Appendix: The Deal–Grove time offset as an integral over thickness

Conventions. The oxide thickness is x, with x = 0 at time t = 0. Temperature and oxidant pressure are held constant, and the growth rate dx/dt = R(x) depends on x alone. R is continuous and positive for x ≥ 0. The constants A and B are positive. The Deal–Grove rate is B/(2x + A), and its integrated form is x² + Ax = B(t + τ), where τ is the time offset. The abbreviation u(x) = (2x + A)/B denotes the reciprocal of the Deal–Grove rate.

Problem 1. The integral rule

Suppose that the integral of u(x) − 1/R(x) from 0 to ∞ converges. Show that the growth curve approaches a Deal–Grove curve, and find its offset.

Solution. Separation of variables gives the time needed to reach thickness x:

t(x) = ∫₀ˣ ds/R(s).

The Deal–Grove expression is itself an integral,

(x² + Ax)/B = ∫₀ˣ u(s) ds.

Subtracting the first line from the second defines a running offset θ(x):

θ(x) = (x² + Ax)/B − t(x) = ∫₀ˣ [u(s) − 1/R(s)] ds.

By the premise, θ(x) has a finite limit as x → ∞. This limit is the offset:

τ = ∫₀^∞ [(2x + A)/B − 1/R(x)] dx.

Since θ stays bounded, t(x) grows without bound as x does, so late times correspond to thick oxides. To compare thicknesses at the same time t, let y ≥ 0 solve y² + Ay = B(t + τ), with t late enough that t + τ ≥ 0. The true thickness obeys x² + Ax = B(t + θ(x)). The difference of the two equations factorises:

(x − y)(x + y + A) = B[θ(x) − τ].

The right side tends to zero and the second factor on the left grows, so x − y → 0. The two curves merge.

Problem 2. How fast the rate must converge

Write R(x) = B/(2x + A) + δ(x). Find a power-law condition on δ that makes the integral converge, and show that δ → 0 by itself does not suffice.

Solution. Since R = (1 + uδ)/u, the integrand is

u − 1/R = u − u/(1 + uδ) = u²δ/(1 + uδ).

Let |δ(x)| ≤ K/x^p at large x, with K > 0 and p > 3. Then uδ → 0, so |uδ| ≤ 1/2 beyond some thickness. From there on the integrand is at most 2u²|δ| in magnitude, which is bounded by a constant times x^(2−p). This is integrable at infinity because p > 3. On the remaining finite interval the integrand is continuous. Hence p > 3 is sufficient.

For the borderline power p = 3, take δ = K/(2x + A)³. The running offset can then be integrated in closed form:

θ(x) = [K/(4B²)] ln{[(2x + A)² + K/B]/[A² + K/B]}.

It grows logarithmically without limit, although the ratio of R to the Deal–Grove rate, 1 + K/[B(2x + A)²], tends to 1. No finite offset exists in this case.

Problem 3. Upper bound for an exponential added rate

Let δ(x) = C exp(−x/L) with C > 0 and L > 0. Show that τ exists, is positive and lies below an explicit polynomial in A and L.

Solution. The exponential falls faster than any power, so Problem 2 guarantees convergence. The offset is

τ = ∫₀^∞ C u² exp(−x/L)/[1 + C u exp(−x/L)] dx.

The integrand is positive, hence τ > 0. The denominator exceeds 1 at every x, so replacing it by 1 raises the integral:

τ < S, with S = (C/B²) ∫₀^∞ (2x + A)² exp(−x/L) dx.

Expand (2x + A)² = 4x² + 4Ax + A² and use ∫₀^∞ xⁿ exp(−x/L) dx = n! Lⁿ⁺¹. The three terms give 8L³, 4AL² and A²L. Therefore

τ < S = (C/B²)(A²L + 4AL² + 8L³).

Problem 4. Lower bound, and the sharpness of the upper one

Find a positive lower bound for the same τ, and decide whether S could be multiplied by a fixed factor below 1 and remain an upper bound for every C > 0.

Solution. Put w = C u² exp(−x/L) and q = C u exp(−x/L). Then S = ∫₀^∞ w dx and τ = ∫₀^∞ w/(1 + q) dx. Write w as the product of √[w/(1 + q)] and √[w(1 + q)]. The Cauchy–Schwarz inequality gives

S² < τ ∫₀^∞ w(1 + q) dx = τ(S + Q), with Q = ∫₀^∞ wq dx.

The inequality is strict because q is not constant. The new integral is

Q = (C²/B³) ∫₀^∞ (2x + A)³ exp(−2x/L) dx
  = (C²/B³)(A³L/2 + 3A²L²/2 + 3AL³ + 3L⁴).

Together with Problem 3 this encloses the offset:

S/(1 + Q/S) < τ < S.

At fixed A, B and L, S is proportional to C and Q to C². Hence Q/S → 0 and τ/S → 1 as C → 0. A fixed factor below 1 in front of S would violate the bound at small C, so no such factor is possible.

Problem 5. Using the offset at finite thickness

For the exponential added rate, bound the error made when the growth time to a finite thickness X is calculated with τ in place of θ(X).

Solution. The missing part of the offset is the integral from X to ∞. Its integrand is positive and smaller than C u² exp(−x/L). Substitute x = X + s, so that 2x + A = 2s + A′ with A′ = A + 2X. The integral of Problem 3 returns with A′ in place of A and with an extra factor exp(−X/L):

0 < τ − θ(X) < E(X),
E(X) = (C/B²) exp(−X/L)(A′²L + 4L²A′ + 8L³).

Since t(X) = (X² + AX)/B − θ(X), the growth time satisfies

(X² + AX)/B − τ < t(X) < (X² + AX)/B − τ + E(X).

The thickness error follows from the factorised equation of Problem 1. At time t(X) the asymptotic curve has a thickness y > X, and (y − X)(y + X + A) = B[τ − θ(X)]. Because y + X + A > 2X + A,

0 < y − X < B E(X)/(2X + A).

Problem 6. Dry oxidation of Si(100) at high pressure

A model of dry oxidation of Si(100) at 10 atm and 800 °C uses the assumed parameters A = 200 nm, B = 1 nm²/s, C = 0.005 nm/s and L = 7 nm. Growth starts at x = 0. Enclose the offset, calculate it, and find the time needed to grow X = 30 nm of oxide.

Solution. The rate at zero thickness is B/A + C = 0.0100 nm/s, of which the Deal–Grove part is 0.00500 nm/s.

The integrals of Problems 3 and 4 give S = 26.8 min and Q = 13.0 min. The enclosure is therefore

18.1 min < τ < 26.8 min.

For the value itself, set z = x/L, a = A/L and κ = CL/B. The integral rule becomes

τ = (L²/B) ∫₀^∞ {2z + a − 1/[1/(2z + a) + κ exp(−z)]} dz.

With a = 28.6 and κ = 0.0350, numerical integration gives τ = 18.8 min, inside the enclosure.

The asymptotic Deal–Grove curve, continued back to t = 0, starts at the positive root of y² + Ay = Bτ:

y₀ = [−A + √(A² + 4Bτ)]/2 = 5.50 nm.

This is an intercept of the continued curve; the oxide in the model starts from zero thickness.

Continuing the asymptotic curve back to t = 0 is illustrated by the plot of time against oxide thickness, with A = 200 nm, B = 1 nm²/s, C = 0.005 nm/s and L = 7 nm held fixed. The asymptotic curve is the Deal–Grove curve for C = 0 shifted down by τ, and it crosses t = 0 at y₀. The model curve starts at the origin together with the curve for C = 0, then falls below it and merges with the asymptotic curve as the oxide thickens.

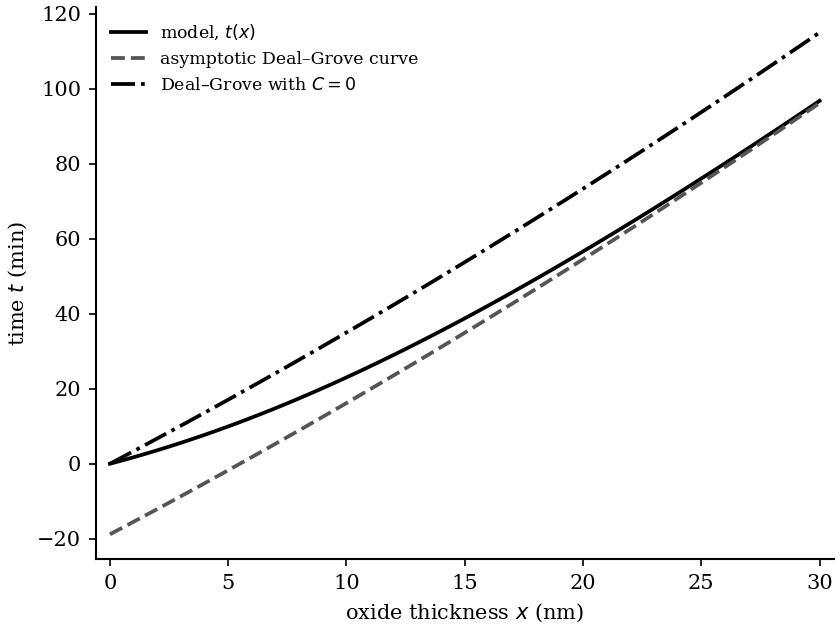

For the target thickness, (X² + AX)/B = 115 min. This would be the growth time with C = 0. Subtracting τ gives 96.2 min, which by Problem 5 is a lower bound on the growth time. The error bound is E(X) = 0.604 min. Direct integration of 1/R from 0 to X gives

t(X) = 96.8 min,

which lies between the two limits. At this time the asymptotic curve is thicker than the true oxide by 0.14 nm, below the bound B E(X)/(2X + A) = 0.14 nm.

These times and thicknesses belong to the model with the assumed A, B, C and L. The integral rule requires a rate that depends on thickness alone and a convergent integral; the bound S requires in addition the exponential form of the added rate.